# Weighing a spin texture in tesla

One electron hops around a model triangle of side 5 bohr (area $A = 3.03\times10^{-20}$ m²). Strong imposed exchange fields make its spin follow a fixed direction at each corner, and there is no spin-orbit coupling. The three directions form an umbrella of half-angle $\theta$. Turning the spin gives the electron a loop phase, just as a magnetic flux $BA$ would.

**Problem.** What field would mimic the phase of three mutually orthogonal spins?

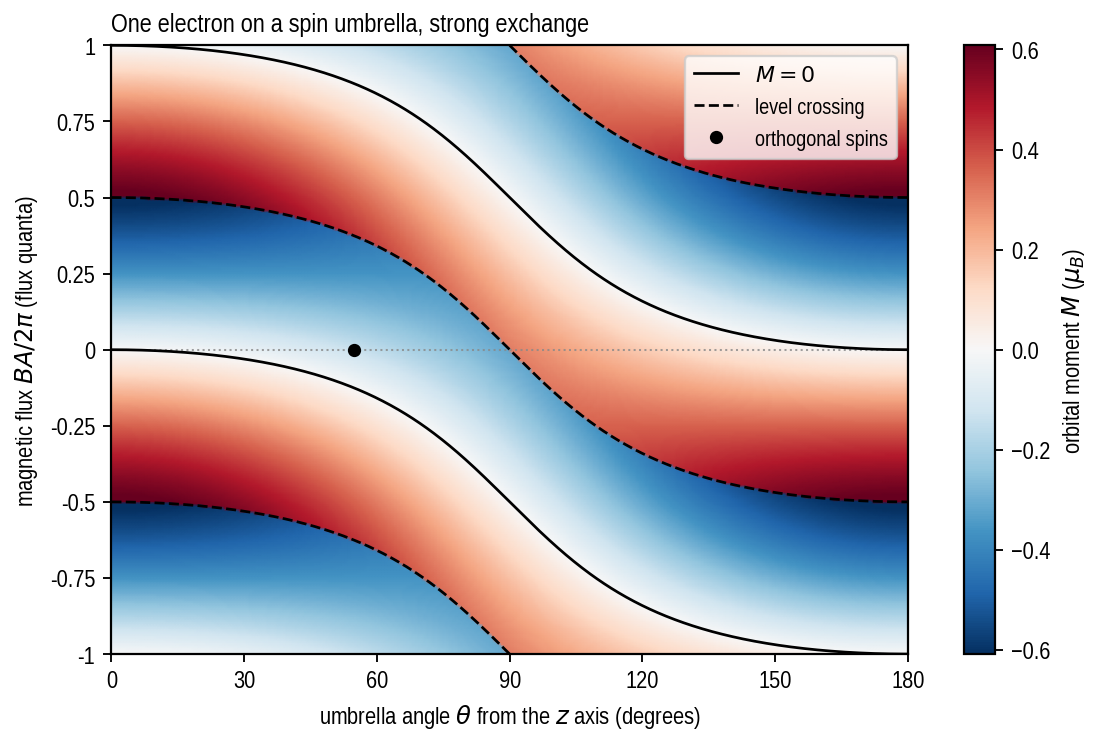

**Solution.** The black dot has no applied flux, yet it lies on pale blue: an orbital moment exists. Go straight down to the solid line, where an applied flux cancels the texture's phase. The line is met halfway to the tick at $-0.25$, so the texture acts like $+1/8$ of a flux quantum, $h/e = 4.14\times10^{-15}$ Wb:

$$B = \frac{0.125\times4.14\times10^{-15}}{3.03\times10^{-20}} \approx 1.7\times10^{4}\ \text{T}.$$

**The scaling.** The phase depends only on the spin directions, not on the triangle's size. At fixed $\theta$, the equivalent field therefore falls as $1/A$.

**Your turn.** Open the umbrella to $70^\circ$ and double the side to 10 bohr. Which field is equivalent now?

*Check: about half the first answer.*